# How the cheapest die size of a SiC inverter switch responds to change

One switch of a traction inverter is built from $N$ equal silicon carbide (SiC) dies in parallel. Its current rating fixes their total area $S$, so each die has area $A=S/N$. How does the cheapest $A$ move when one condition changes? At each **Predict**, settle on a sign and a rough size before reading on.

## The model

- Fatal defects fall independently with uniform density $D$. A die is good if it contains none, so its Poisson yield is $Y=e^{-DA}$.
- Processed wafer costs $c$ per unit area. The whole wafer becomes dies, and the whole area of a good die counts toward $S$.
- Each die is tested before assembly. The test is free and separates good dies from bad without error.
- Assembly costs $k$ per die, whatever its area, and damages none.
- The parameters $D$, $c$ and $k$ are positive and independent of $A$. Cost means expected cost, and $N$ is continuous until Change 4.

The reference switch has $S$ = 200 mm². Its assumed parameters are $D$ = 0.5 cm⁻², $c$ = 10 cost units per cm² and $k$ = 1 cost unit. All numerical results belong to this model switch.

## The reference optimum

**Predict.** Which cost is divided by the yield: wafer, assembly or both?

On average $1/Y$ dies are made for each good one, but rejects do not reach assembly. The yield therefore divides the wafer cost and leaves the assembly cost alone:

$$C=N\left(\frac{cA}{Y}+k\right)=S\left(c\,e^{DA}+\frac{k}{A}\right). \tag{1}$$

The second derivative, $S(cD^2e^{DA}+2k/A^3)$, is positive, and $C$ diverges as $A\to0$ and as $A\to\infty$. There is thus a single minimum $A^*$, where

$$cD\,e^{DA}=\frac{k}{A^2}. \tag{2}$$

The left side is the marginal wafer cost of enlarging the dies, and it rises with $A$. The right side is the marginal assembly saving, and it falls with $A$.

Define $u=DA^*$, the mean number of defects per optimal die, and $z=kD/c$. Equation (2) becomes

$$u^2e^u=z, \tag{3}$$

or $(u/2)e^{u/2}=\sqrt z/2$. The principal branch of the Lambert function $W$ gives the positive solution $w=W(x)$ of $we^w=x$ for $x>0$. Hence

$$A^*=\frac{2}{D}\,W\!\left(\frac12\sqrt{\frac{kD}{c}}\right). \tag{4}$$

The optimal yield is $Y^*=e^{-u}$. Equation (2) gives $k/A^*=cue^u$, which turns (1) into

$$C^*=Sc\,(1+u)\,e^u. \tag{5}$$

The reference switch has $z$ = 0.0500 and $u$ = 0.202. Its optimal die has an area of 40.4 mm² and a yield of 81.7%, and the switch costs 29.4 units.

## Two rules for estimating sizes

The elasticity of a quantity $Q$ with respect to a parameter $p$ is $\varepsilon=d\ln Q/d\ln p$. Differentiating $2\ln u+u=\ln z$, and then the logarithm of (5), gives

$$\frac{d\ln u}{d\ln z}=\frac{1}{2+u},\qquad \frac{d\ln (C^*/Sc)}{d\ln z}=\frac{2+u}{1+u}\cdot\frac{u}{2+u}=\frac{u}{1+u}. \tag{6}$$

For an estimate, freeze $\varepsilon$ at its reference value: multiplying $p$ by $r$ then multiplies $Q$ by $r^\varepsilon$. Each change below starts from the reference switch.

## Change 1: assembly cost doubles

**Predict.** Does the die grow or shrink, and by as much as a factor of two?

**Reasoning.** The right side of (2) rises, so the balance moves to larger dies and lower yield. At fixed $D$, the area has elasticity $1/(2+u)$ with respect to $k$. This lies between 0 and 1/2 for every positive $u$, so the area grows by a factor between 1 and $\sqrt2$. The estimates from (6) are factors of 1.37 for the area and 1.12 for the cost.

**Calculation.** Equations (4) and (5) give an area factor of 1.36 and a cost factor of 1.14. The area estimate is high because the elasticity falls as $u$ grows.

## Change 2: wafer cost halves

**Predict.** Does cheaper wafer raise or lower the yield at the optimum?

**Reasoning.** Scrap now costs less, so the left side of (2) drops. The dies grow and the yield falls. Halving $c$ doubles $z$ at fixed $D$, just as doubling $k$ did, so area and yield must match Change 1. The cost has elasticity $1-u/(1+u)=1/(1+u)$ with respect to $c$, which gives an estimated factor of 0.562.

**Calculation.** The area grows by a factor of 1.36, and the yield falls to 75.9%. The cost is multiplied by 0.571, half the factor of Change 1. A lower yield thus accompanies a cheaper switch.

## Change 3: defect density halves

**Predict.** Doubling the die area would keep the yield unchanged. Does the optimum go that far?

**Reasoning.** Halving $D$ halves $z$, so $u$ falls and the optimal yield rises. The area therefore stops short of doubling. From $A^*=u/D$,

$$\frac{d\ln A^*}{d\ln D}=\frac{1}{2+u}-1=-\frac{1+u}{2+u}.$$

This lies between $-1$ and $-1/2$, so the area grows by a factor between $\sqrt2$ and 2. The estimated factors are 1.46 for the area and 0.890 for the cost.

**Calculation.** The area factor is 1.45 and the cost factor is 0.903. The yield rises to 86.3% although the die is larger.

**Predict.** Would halving $k$ instead save more or less?

It saves the same amount, because $k$ and $D$ enter (5) through their product in $z$. The two options share the same $u$, so by $A^*=u/D$ the die for halved $k$ has half the area of the die for halved $D$.

| Case | $A^*$ (mm²) | $S/A^*$ | $Y^*$ (%) | $C^*$ (units) |
|---|---|---|---|---|
| Reference | 40.4 | 4.95 | 81.7 | 29.4 |
| $k$ doubled | 55.1 | 3.63 | 75.9 | 33.6 |
| $c$ halved | 55.1 | 3.63 | 75.9 | 16.8 |
| $D$ halved | 58.8 | 3.40 | 86.3 | 26.6 |
| $k$ halved | 29.4 | 6.81 | 86.3 | 26.6 |

## Change 4: the switch needs more area

**Predict.** A higher current rating raises $S$ to 230 mm². Do the dies grow?

**Reasoning.** In (1), $S$ is an overall factor, so it cannot move the minimum. With continuous $N$, the die area stays fixed, while the count and the cost both rise by 15%.

Now require a whole number of dies. The cost is

$$C(N)=Sc\,e^{DS/N}+kN.$$

This is convex for $N>0$, so when $S/A^*\ge1$ the best count is one of the two integers bracketing $S/A^*$. As $S$ grows, the die should grow with it at fixed count, then shrink abruptly when another die is added.

**Calculation.** The continuous count moves from 4.95 to 5.69. At the reference area, five dies cost 29.43 units against 29.68 for four, so the best die measures 40 mm². At the new area, six dies cost 33.86 units against 33.95 for five, so the best die measures 38.3 mm². The larger switch uses smaller dies.

The step occurs where $C(5)=C(6)$, that is, where $Sc\,(e^{DS/5}-e^{DS/6})=k$. The root is $S$ = 221 mm².

The best die area for a whole number of dies, plotted against $S$ with $D$, $c$ and $k$ at their reference values, traces a sawtooth about the continuous optimum of 40.4 mm². It rises in proportion to $S$ at fixed count and drops each time a die is added, by less as the count grows. The two marked switches, at 200 and 230 mm², lie on opposite sides of the step from five dies to six.

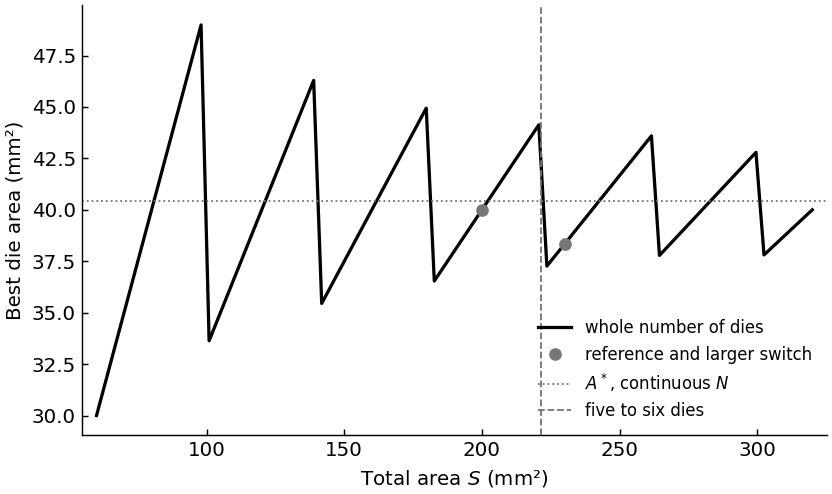

## Change 5: the die test is dropped

Suppose that dies are assembled untested. A free, error-free test of the finished switch rejects the whole assembly if any die is bad.

**Predict.** Do smaller dies now protect against the loss?

**Reasoning.** The switch survives with probability $Y^N=e^{-DS}$, whatever the partition. The cost per good switch is

$$C_{\text{untested}}=(cS+kN)\,e^{DS}.$$

Each extra die adds assembly cost without improving the survival probability. The best count is therefore $N=1$, and the die area jumps to $S$.

**Calculation.** The survival probability is 36.8%. A good switch costs 57.1 units, which is 1.94 times the cost with five tested dies. In this model, partitioning saves money because the die test lets each defect scrap one die instead of the whole switch.